# Breathing-Fermi-surface damping

When turning the magnetisation of a ferromagnet raises some electron levels at the Fermi surface and lowers others, relative to the chemical potential, the Fermi surface changes shape: it "breathes". The occupations follow with a delay, and the delayed part exerts a friction torque. This page derives the resulting Gilbert damping, shows that for slow motion it is proportional to the relaxation time, as the conductivity is, and evaluates it for a model of bulk hcp cobalt.

## 1. Conventions and premises

We use SI units and give magnetic fields as $\mathbf B$, in tesla. The electron charge is $-e$, and $\gamma>0$ is the magnitude of the gyromagnetic ratio. The magnetisation is uniform, $\mathbf M=M_s\mathbf m$, where the unit vector $\mathbf m$ has polar angles $\theta,\phi$ about the $z$ axis. A dot denotes a time derivative, and $\nabla$ is the gradient with respect to the direction of $\mathbf m$:

$$\nabla=\mathbf e_\theta\,\frac{\partial}{\partial\theta}+\mathbf e_\phi\,\frac{1}{\sin\theta}\frac{\partial}{\partial\phi}.$$

Both $\dot{\mathbf m}$ and any such gradient lie in the plane perpendicular to $\mathbf m$, called the tangent plane below. The damping is defined by the Gilbert equation

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_0+\mathbf m\times(\hat\alpha\,\dot{\mathbf m}). \tag{1}$$

The field $\mathbf B_0$ is a function of the present direction $\mathbf m$, and $\hat\alpha$ is a dimensionless tensor in the tangent plane. When $\hat\alpha$ is a multiple of the unit tensor we write it as a scalar $\alpha$.

The derivation rests on six premises.

- **P1. Levels.** The electrons in a volume $V$ are independent, with a one-particle Hamiltonian $H(\mathbf m)$ whose levels $\varepsilon_n(\mathbf m)$ are differentiable in $\mathbf m$. The index $n$ runs over bands and wave vectors and counts each state once, so the sums carry no spin factor.
- **P2. Torque.** $M_s$ is constant in time, and $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}$. Here $-M_s\mathbf B_{\rm eff}$ is the expectation value of $\nabla H$, summed over the electrons and divided by $V$, plus $\nabla E_{\rm ext}$. The energy density $E_{\rm ext}(\mathbf m)$ contains the Zeeman and magnetostatic energies.
- **P3. Adiabatic states.** The one-particle density matrix is diagonal in the instantaneous eigenstates of $H(\mathbf m)$, with occupations $f_n(t)$. Transitions between levels driven by the motion of $\mathbf m$ are thereby excluded.
- **P4. Relaxation.** A bath at temperature $T$ drives each occupation towards the Fermi function of the instantaneous level, with one time $\tau$ for all levels:

$$\dot f_n=-\frac{f_n-f_n^0}{\tau},\qquad f_n^0=f(\varepsilon_n)=\frac{1}{e^{(\varepsilon_n-\mu)/k_BT}+1}. \tag{2}$$

- **P5. Fixed electron number.** The density $n_e=V^{-1}\sum_n f_n$ is constant.
- **P6. Slow motion.** The rate $\nu$ at which $\dot{\mathbf m}$, the equilibrium occupations and their slopes vary along the motion satisfies $\nu\tau\ll1$. This premise enters in section 4 and is lifted in section 7 for small precession about a symmetry axis.

## 2. The effective field

Define the slope of each level,

$$\mathbf g_n=\nabla\varepsilon_n .$$

By the Hellmann–Feynman theorem, the expectation value of $\nabla H$ in the eigenstate $n$ equals $\mathbf g_n$. By P3 the off-diagonal elements of $\nabla H$ do not contribute, so P2 gives

$$\mathbf B_{\rm eff}=-\frac1{M_s}\Big(\nabla E_{\rm ext}+\frac1V\sum_n f_n\,\mathbf g_n\Big).$$

Write $f_n=f_n^0+\delta f_n$. The field splits into $\mathbf B_{\rm eff}=\mathbf B_0+\mathbf B_d$, with

$$\mathbf B_0=-\frac1{M_s}\Big(\nabla E_{\rm ext}+\frac1V\sum_n f_n^0\,\mathbf g_n\Big),\qquad \mathbf B_d=-\frac1{M_sV}\sum_n\delta f_n\,\mathbf g_n. \tag{3}$$

Summing (2) over $n$ and using P5 shows that

$$\frac1V\sum_n f_n^0=n_e,\qquad \sum_n\delta f_n=0. \tag{4}$$

The first relation fixes the chemical potential as a function $\mu(\mathbf m)$.

The field $\mathbf B_0$ derives from a potential. To see this, take the equilibrium free energy density of the electrons,

$$F(\mathbf m)=\mu n_e-\frac{k_BT}{V}\sum_n\ln\!\big[1+e^{-(\varepsilon_n-\mu)/k_BT}\big].$$

Differentiating through both $\varepsilon_n$ and $\mu$ gives

$$\nabla F=\frac1V\sum_n f_n^0\,\mathbf g_n+\Big(n_e-\frac1V\sum_n f_n^0\Big)\nabla\mu=\frac1V\sum_n f_n^0\,\mathbf g_n, \tag{5}$$

where the bracket vanishes by (4). Hence $\mathbf B_0=-\nabla F_{\rm tot}/M_s$ with $F_{\rm tot}=E_{\rm ext}+F$. The equilibrium occupations supply the magnetic anisotropy energy $F(\mathbf m)$, and $\mathbf B_0$ does no net work around a closed path of $\mathbf m$. Any damping must therefore come from $\mathbf B_d$.

## 3. The chemical potential moves with the levels

Introduce the positive weight

$$w_n=-\frac{\partial f}{\partial\varepsilon}\bigg|_{\varepsilon_n}=\frac{f_n^0(1-f_n^0)}{k_BT},$$

which is peaked at $\varepsilon_n=\mu$ with a width of order $k_BT$. Since $f_n^0$ depends on $\mathbf m$ through the difference $\varepsilon_n-\mu$,

$$\nabla f_n^0=-w_n\,(\mathbf g_n-\nabla\mu). \tag{6}$$

By (4) the sum of $f_n^0$ is independent of $\mathbf m$, so the sum of (6) over $n$ is zero. Solving for $\nabla\mu$,

$$\nabla\mu=\bar{\mathbf g}\equiv\frac{\sum_n w_n\,\mathbf g_n}{\sum_n w_n}. \tag{7}$$

The chemical potential follows the mean slope of the levels at the Fermi surface. An equilibrium occupation changes when its level moves relative to that mean.

## 4. The lag of the occupations

Insert $f_n=f_n^0+\delta f_n$ into (2). With $\dot f_n^0=\nabla f_n^0\cdot\dot{\mathbf m}$ and equations (6) and (7),

$$\frac{d\,\delta f_n}{dt}+\frac{\delta f_n}{\tau}=r_n(t),\qquad r_n=w_n\,(\mathbf g_n-\bar{\mathbf g})\cdot\dot{\mathbf m}. \tag{8}$$

This linear equation has the integrating factor $e^{t/\tau}$. Once the initial condition has decayed, its solution is

$$\delta f_n(t)=\int_0^\infty e^{-s/\tau}\,r_n(t-s)\,ds=\tau\,r_n(t)-\tau\int_0^\infty e^{-s/\tau}\,\dot r_n(t-s)\,ds,$$

where the second form follows from one integration by parts. The last term is bounded in magnitude by $\tau^2\max|\dot r_n|$. With $\dot r_n$ of order $\nu r_n$, it is of order $\nu\tau$ relative to the first. Under P6 we keep the first term:

$$\delta f_n=\tau\,w_n\,(\mathbf g_n-\bar{\mathbf g})\cdot\dot{\mathbf m}. \tag{9}$$

A level that is rising relative to $\mu$ thus holds more electrons than in equilibrium, and a level that is falling holds fewer. By (7), the deviations (9) sum to zero, as (4) requires.

## 5. The damping tensor

Because $\sum_n\delta f_n=0$, we may replace $\mathbf g_n$ by $\mathbf g_n-\bar{\mathbf g}$ in the expression (3) for $\mathbf B_d$ without changing it. Inserting (9) then gives

$$\mathbf B_d=-\frac{\tau}{M_s}\,\hat S\,\dot{\mathbf m},\qquad \hat S=\frac1V\sum_n w_n\,(\mathbf g_n-\bar{\mathbf g})\otimes(\mathbf g_n-\bar{\mathbf g}), \tag{10}$$

where $(\mathbf a\otimes\mathbf a)\,\mathbf v=\mathbf a\,(\mathbf a\cdot\mathbf v)$. The tensor $\hat S$ is symmetric, has the dimension of an energy density and does not contain $\tau$. The torque equation of P2 becomes

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_0+\mathbf m\times\Big(\frac{\gamma\tau}{M_s}\,\hat S\,\dot{\mathbf m}\Big).$$

This has the form (1), and comparison yields the result, valid under P1–P6:

$$\boxed{\;\hat\alpha=\frac{\gamma\tau}{M_s}\,\frac1V\sum_n\Big(-\frac{\partial f}{\partial\varepsilon}\Big)_{\varepsilon_n}\nabla(\varepsilon_n-\mu)\otimes\nabla(\varepsilon_n-\mu)\;} \tag{11}$$

Its component along $\mathbf e_\theta$ is

$$\alpha_{\theta\theta}=\frac{\gamma\tau}{M_sV}\sum_n w_n\Big(\frac{\partial\varepsilon_n}{\partial\theta}-\frac{\partial\mu}{\partial\theta}\Big)^2=\frac{\gamma\tau}{M_sV}\Big[\sum_n w_n\Big(\frac{\partial\varepsilon_n}{\partial\theta}\Big)^2-\Big(\frac{\partial\mu}{\partial\theta}\Big)^2\sum_n w_n\Big], \tag{12}$$

where (7) was used to combine the cross term with the last term. The damping measures the variance of the level slopes over the Fermi surface. A shift common to all levels has zero variance and causes no damping.

## 6. Three consequences

**The torque dissipates energy.** By P2, $\dot{\mathbf m}$ is perpendicular to $\mathbf B_0+\mathbf B_d$, so $\mathbf B_0\cdot\dot{\mathbf m}=-\mathbf B_d\cdot\dot{\mathbf m}$. Therefore

$$\frac{dF_{\rm tot}}{dt}=-M_s\,\mathbf B_0\cdot\dot{\mathbf m}=M_s\,\mathbf B_d\cdot\dot{\mathbf m}=-\frac{\tau}{V}\sum_n w_n\big[(\mathbf g_n-\bar{\mathbf g})\cdot\dot{\mathbf m}\big]^2\le0 .$$

The free energy cannot increase, and $\hat\alpha$ has no negative eigenvalue. For scalar damping the power lost per volume is $\alpha M_s|\dot{\mathbf m}|^2/\gamma$.

**The spin must be coupled to the orbital motion.** Suppose the whole spin dependence of $H$ is an exchange term proportional to the spin component along $\mathbf m$. A rotation in spin space then transforms $H(\mathbf m)$ unitarily into $H(\mathbf m')$ for any other direction $\mathbf m'$. The levels are independent of $\mathbf m$, all $\mathbf g_n$ vanish, and (11) is zero. A spin–orbit term breaks this invariance and allows nonzero slopes.

**On a threefold axis the damping is a scalar.** Let $z$ be an axis of threefold symmetry, such as the $c$ axis of the hcp lattice, and let $R$ be the rotation by $2\pi/3$ about it. Rotating the electrons and $\mathbf m$ together leaves the spectrum unchanged, so each level $n$ has a partner $n'$ with $\varepsilon_{n'}(R\mathbf m)=\varepsilon_n(\mathbf m)$. At $\mathbf m=\mathbf e_z$ the partners have equal weights, and $\mathbf g_{n'}=R\,\mathbf g_n$.

It follows that $\bar{\mathbf g}=R\,\bar{\mathbf g}$, and since $R$ leaves no nonzero vector of the tangent plane unchanged, $\bar{\mathbf g}=0$. Likewise $\hat S=R\hat SR^{\mathsf T}$. The two components of the traceless part of a symmetric $2\times2$ tensor rotate through twice the rotation angle, here $4\pi/3$, so that part vanishes too. Thus $\hat S$ is a scalar $S$, and

$$\alpha=\frac{\gamma\tau S}{M_s}=\frac{\gamma\tau}{M_s}\,\frac1V\sum_n\Big(-\frac{\partial f}{\partial\varepsilon}\Big)_{\varepsilon_n}\Big(\frac{\partial\varepsilon_n}{\partial\theta}\Big)^2\qquad(\mathbf m\parallel\mathbf e_z), \tag{13}$$

where the derivative may be taken along any meridian.

## 7. Small precession at any relaxation time

We now drop P6 and consider small oscillations about the threefold axis. As a further premise, let $E_{\rm ext}$, like $F$, be unchanged by the rotation $R$. The symmetry argument above then applies to $F_{\rm tot}$, so its linear part vanishes and its quadratic part is isotropic:

$$F_{\rm tot}=\text{const}+\tfrac12M_sB_r\,(m_x^2+m_y^2).$$

We take the restoring field $B_r$ to be positive and define $\omega_0=\gamma B_r$.

Since $\delta f_n$ is of first order in the amplitude, $w_n$ and $\mathbf g_n$ in (3) and (8) may be evaluated at $\mathbf m=\mathbf e_z$. Multiplying (8) by $-\tau\mathbf g_n/(M_sV)$ and summing over $n$ gives

$$\tau\dot{\mathbf B}_d+\mathbf B_d=-\frac{\alpha}{\gamma}\,\dot{\mathbf m},$$

with $\alpha$ standing for the expression (13).

Introduce $\psi=m_x+im_y$ and $b=B_{d,x}+iB_{d,y}$. The operation $\mathbf e_z\times$ becomes multiplication by $i$, and $\mathbf B_0$ becomes $-B_r\psi$. The linearised equations are

$$\dot\psi=i\omega_0\psi-i\gamma b,\qquad \tau\dot b+b=-\frac\alpha\gamma\,\dot\psi .$$

For solutions proportional to $e^{i\omega t}$, which decay when $\operatorname{Im}\omega>0$, the second equation gives $\gamma b=-i\alpha\omega\psi/(1+i\omega\tau)$. The first then requires

$$\omega=\omega_0+\frac{i\alpha\,\omega}{1+i\omega\tau}. \tag{14}$$

This is a quadratic equation for $\omega$. With the principal square root, the solution that tends to $\omega_0$ as $\alpha\to0$ is

$$\omega=\frac{2\omega_0}{p+\sqrt{p^2+4i\omega_0\tau}},\qquad p=1-i\omega_0\tau-i\alpha. \tag{15}$$

Define the effective damping of this mode as $\alpha_{\rm eff}=\operatorname{Im}\omega/\operatorname{Re}\omega$. For $|\omega|\tau\ll1$, equation (14) reduces to $\omega=\omega_0/(1-i\alpha)$, so $\alpha_{\rm eff}=\alpha$, in agreement with section 5. For arbitrary $\omega_0\tau$ and to first order in $\alpha$, we put $\omega=\omega_0$ on the right of (14) and find

$$\alpha_{\rm eff}=\frac{\alpha}{1+\omega_0^2\tau^2}. \tag{16}$$

Since $\alpha\propto\tau$, the expression (16) grows linearly with $\tau$ for $\omega_0\tau\ll1$, peaks at $\omega_0\tau=1$ and falls as $1/\tau$ beyond. For small precession, P6 is therefore the condition $\omega_0\tau\ll1$.

## 8. Comparison with the conductivity

Hold $\mathbf m$ fixed and apply a weak, static, uniform electric field $\mathbf E$. As a further premise, let the current relax with the same time $\tau$ as in (2). With the band velocity $\mathbf v_n=\hbar^{-1}\partial\varepsilon_n/\partial\mathbf k$, the steady Boltzmann equation to first order in $\mathbf E$ reads

$$-\frac{e\mathbf E}{\hbar}\cdot\frac{\partial f_n^0}{\partial\mathbf k}=-\frac{\delta f_n}{\tau},\qquad\text{so}\qquad \delta f_n=-e\tau\,w_n\,\mathbf v_n\cdot\mathbf E .$$

The current density is $\mathbf j=-(e/V)\sum_n\delta f_n\mathbf v_n=\hat\sigma\mathbf E$, with

$$\hat\sigma=\frac{e^2\tau}{V}\sum_n w_n\,\mathbf v_n\otimes\mathbf v_n. \tag{17}$$

Equations (11) and (17) are both $\tau$ times a Fermi-surface sum, one of slopes with respect to $\mathbf m$ and the other of slopes with respect to $\mathbf k$. For $\mathbf m$ along the threefold axis,

$$\frac{\alpha}{\sigma_{xx}}=\frac{\gamma}{e^2M_s}\,\frac{\sum_n w_n\,(\partial\varepsilon_n/\partial\theta)^2}{\sum_n w_n\,v_{n,x}^2}. \tag{18}$$

The relaxation time has cancelled. As long as the motion is slow (P6), a change of $\tau$ at fixed levels, temperature and $M_s$ multiplies the damping and the conductivity by the same factor, so in this regime more scattering means less damping.

## 9. A band for which the sums can be done

Take a single non-degenerate model band with unrestricted wave vector,

$$\varepsilon_{\mathbf k}(\mathbf m)=\frac{\hbar^2}{2m^*}\big[k^2+\eta\,(\mathbf k\cdot\mathbf m)^2\big]+\kappa\sin^2\theta,\qquad \eta>-1. \tag{19}$$

The parameters $\eta$ and $\kappa$ represent spin–orbit coupling. The first makes the Fermi surface a spheroid whose axis follows $\mathbf m$. The second shifts the whole band as $\mathbf m$ leaves the $z$ axis. In this model $M_s$ is an independent parameter, and no other band depends on $\mathbf m$ or carries current.

**Slopes.** Split $\mathbf k$ into $k_\parallel=\mathbf k\cdot\mathbf m$ and the tangent-plane part $\mathbf k_\perp$. Since $\nabla(\mathbf k\cdot\mathbf m)=\mathbf k_\perp$,

$$\mathbf g_{\mathbf k}=\frac{\hbar^2\eta}{m^*}\,k_\parallel\,\mathbf k_\perp+\kappa\sin2\theta\;\mathbf e_\theta .$$

The first term is odd in $\mathbf k_\perp$, while $f^0$ and $w$ are even, so it drops out of (5) and (7). Those equations give

$$F=\text{const}+K\sin^2\theta,\qquad K=n_e\kappa,\qquad \bar{\mathbf g}=\kappa\sin2\theta\;\mathbf e_\theta .$$

Thus $\kappa$ sets the anisotropy constant $K$ and cancels from $\mathbf g_{\mathbf k}-\bar{\mathbf g}$, whereas $\eta$ sets the damping.

**Density of states.** Put $\mathbf q_\perp=\mathbf k_\perp$ and $q_\parallel=\sqrt{1+\eta}\,k_\parallel$. The energy above the band bottom is then $\xi=\hbar^2q^2/2m^*$, and $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3q/[(2\pi)^3\sqrt{1+\eta}]$. Filling a sphere of radius $q_F$ defines the Fermi energy and gives the density of states per volume:

$$q_F^3=6\pi^2n_e\sqrt{1+\eta},\qquad E_F=\frac{\hbar^2q_F^2}{2m^*},\qquad D(\xi)=\frac{3n_e}{2E_F^{3/2}}\,\xi^{1/2}. \tag{20}$$

**Angular average.** Let $\beta,\chi$ be the polar angles of $\mathbf q$ about $\mathbf m$. The two tangent-plane components of the slope are

$$\mathbf g_{\mathbf k}-\bar{\mathbf g}=\frac{2\eta\,\xi}{\sqrt{1+\eta}}\,\cos\beta\,\sin\beta\,(\cos\chi,\ \sin\chi).$$

Over the sphere, $\cos^2\beta\sin^2\beta$ averages to $\frac13-\frac15=\frac2{15}$. The factors $\cos^2\chi$ and $\sin^2\chi$ each average to $\frac12$, and $\cos\chi\sin\chi$ averages to zero. So $\hat S$ is a scalar for every direction of $\mathbf m$:

$$S=\frac{4\eta^2}{15(1+\eta)}\int_0^\infty D(\xi)\,\xi^2\Big(-\frac{\partial f}{\partial\xi}\Big)d\xi=\frac{2\eta^2}{3(1+\eta)}\,u,\qquad u=\int_0^\infty D(\xi)\,\xi\,f\,d\xi .$$

The second form follows by parts, because $D\xi^2\propto\xi^{5/2}$ has the derivative $\frac52D\xi$.

**Temperature dependence.** Let $\zeta=\mu-\kappa\sin^2\theta$ and $x=k_BT/E_F$. For $x\ll1$ the Sommerfeld expansion, through second order, is

$$\int_0^\infty\xi^{\,l}f\,d\xi=\frac{\zeta^{\,l+1}}{l+1}\Big[1+\frac{\pi^2}{6}\,l(l+1)\Big(\frac{k_BT}{\zeta}\Big)^2\Big].$$

With $l=\frac12$, the fixed density requires $\zeta=E_F(1-\pi^2x^2/12)$. With $l=\frac32$, we then obtain $u=\frac35n_eE_F(1+5\pi^2x^2/12)$. The damping of the model is, to this order,

$$\alpha=\frac{\gamma\tau S_0}{M_s}\Big(1+\frac{5\pi^2}{12}x^2\Big),\qquad S_0=\frac25\,\frac{\eta^2}{1+\eta}\,n_eE_F. \tag{21}$$

**Conductivity.** A velocity component perpendicular to $\mathbf m$ is $\hbar/m^*$ times the same component of $\mathbf q$, and its square averages to $2\xi/3m^*$. Integration by parts gives $\int D\xi\,(-\partial f/\partial\xi)\,d\xi=\frac32n_e$. Equation (17) then yields the conductivity perpendicular to $\mathbf m$, and with (21) the ratio:

$$\sigma_\perp=\frac{n_ee^2\tau}{m^*},\qquad \frac{\alpha}{\sigma_\perp}=\frac{\eta^2}{5(1+\eta)}\,\frac{\gamma\hbar^2q_F^2}{e^2M_s}\Big(1+\frac{5\pi^2}{12}x^2\Big). \tag{22}$$

## 10. Numerical illustration: a model of bulk hcp cobalt

We apply the band (19) to a uniformly magnetised sphere between 10 K and 300 K, with the $c$ axis along $z$ and a field $B$ = 0.4 T applied along it. The spin moment of hcp cobalt is 1.57 $\mu_B$ per atom (compiled value, Fu 2018, temperature not stated). We assume that this is the whole moment and that it holds over the entire temperature range. For the relaxation time we assume the law

$$\frac1{\tau(T)}=\frac1{\tau_0}+\frac1{\tau_1}\Big(\frac{T}{T_{\rm ref}}\Big)^2 .$$

All parameters in the following table are assumed, so the results are those of the model and are not values for cobalt itself.

| Assumed parameter | Value |
|---|---|
| Atomic density $n_a$ | 90 nm⁻³ |
| Gyromagnetic ratio, as $\hbar\gamma/\mu_B$ | 2 |
| Electron density in the band, $n_e$ | 50 nm⁻³ |
| Band mass over free-electron mass, $m^*/m_e$ | 3 |
| Fermi-surface distortion $\eta$ | 0.005 |
| Band shift $\kappa$ | 0.05 meV |
| Residual relaxation time $\tau_0$ | 1000 fs |
| Thermal relaxation time $\tau_1$ | 30 fs |
| Reference temperature $T_{\rm ref}$ | 300 K |

The moment per atom times $n_a$ gives $M_s$ = 1.31 × 10⁶ A/m, and $\gamma$ = 1.76 × 10¹¹ s⁻¹ T⁻¹. Equation (20) gives $q_F$ = 14.4 nm⁻¹ and $E_F$ = 2.62 eV. From (21), $S_0$ = 2.09 × 10⁵ J/m³, and the rate that multiplies $\tau$ is $\gamma S_0/M_s$ = 2.81 × 10¹⁰ s⁻¹. At 300 K we have $x$ = 0.00986, and the thermal term $5\pi^2x^2/12$ is 4.0 × 10⁻⁴.

The magnetostatic energy of a sphere is independent of $\mathbf m$, so $F_{\rm tot}=\text{const}+K\sin^2\theta-M_sB\cos\theta$. Expanding to second order in $\theta$ gives $B_r=B+\frac{2}{M_s}\,K$. With $K$ = 4.01 × 10⁵ J/m³, the restoring field is 1.01 T and the precession frequency is $\omega_0/2\pi$ = 28.3 GHz.

In the next table $\sigma_\perp$ comes from (22), $\alpha$ from (21) and $\alpha_{\rm eff}$ from the root (15).

| $T$ (K) | $\tau$ (fs) | $\sigma_\perp$ (S/m) | $\alpha$ | $\omega_0\tau$ | $\alpha_{\rm eff}$ |
|---|---|---|---|---|---|
| 10 | 964 | 4.53 × 10⁸ | 0.0271 | 0.172 | 0.0265 |
| 50 | 519 | 2.44 × 10⁸ | 0.0146 | 0.0924 | 0.0145 |
| 100 | 213 | 9.98 × 10⁷ | 0.00597 | 0.0378 | 0.00596 |
| 200 | 63.2 | 2.97 × 10⁷ | 0.00177 | 0.0112 | 0.00177 |
| 300 | 29.1 | 1.37 × 10⁷ | 8.18 × 10⁻⁴ | 0.00518 | 8.18 × 10⁻⁴ |

The product $\omega_0\tau$ is largest at 10 K, where $\alpha_{\rm eff}$ lies 2.0 % below the slow-motion value $\alpha$. On cooling from 300 K to 10 K, the damping $\alpha$ of the model rises by a factor of 33.09 and its conductivity by a factor of 33.11. The two factors differ through the thermal term in (22); apart from that term, the ratio $\alpha/\sigma_\perp$ keeps the value 5.98 × 10⁻¹¹ Ω m over the whole range.

The plot below follows the damping of the model to longer relaxation times, at fixed $\gamma S_0/M_s$ = 2.81 × 10¹⁰ s⁻¹ and $\omega_0/2\pi$ = 28.3 GHz and without the small thermal term of (21). The five tabulated values of $\alpha_{\rm eff}$ lie on the rising branch, where the damping is nearly proportional to $\tau$, as the conductivity is. Near $\tau=1/\omega_0$ = 5.6 ps the damping from the root (15) passes through a maximum and then falls as $1/\tau$; the first-order form (16) has the same shape but lies above it on the falling branch, where $\alpha$ is no longer small.

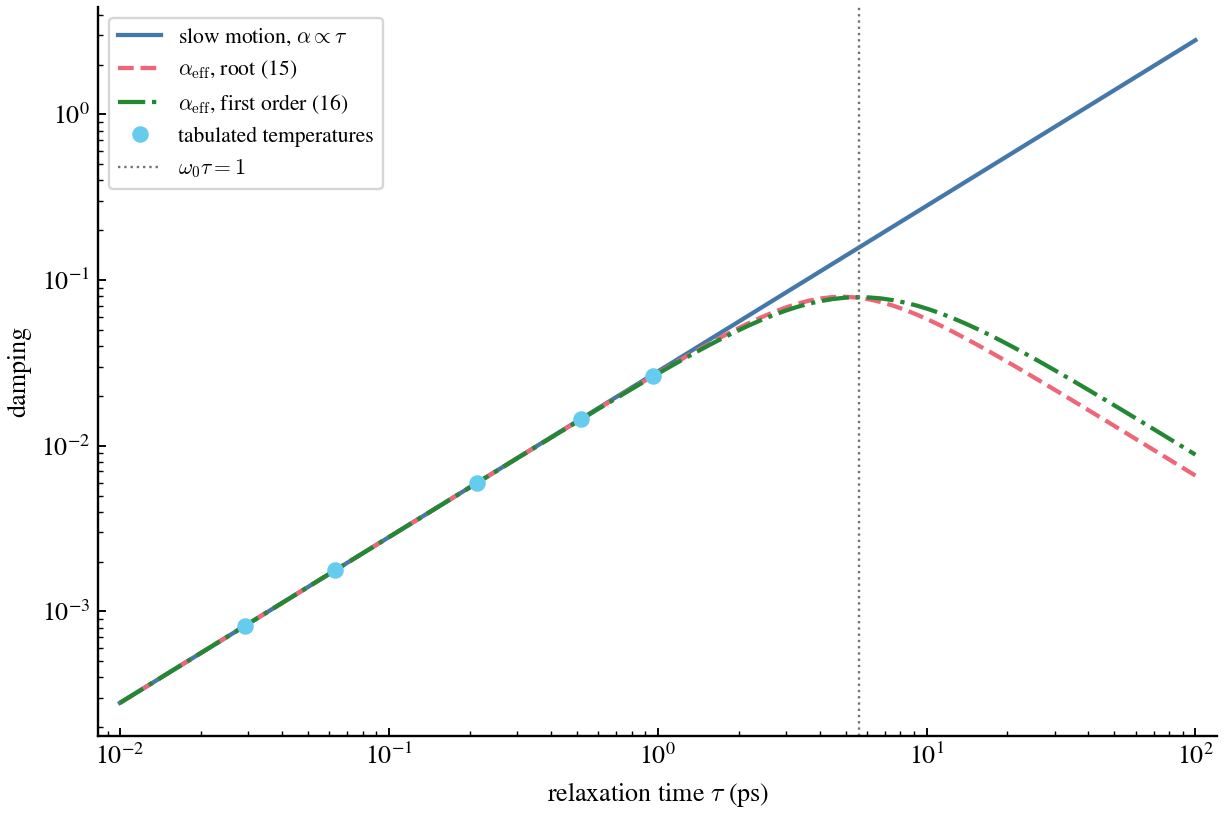

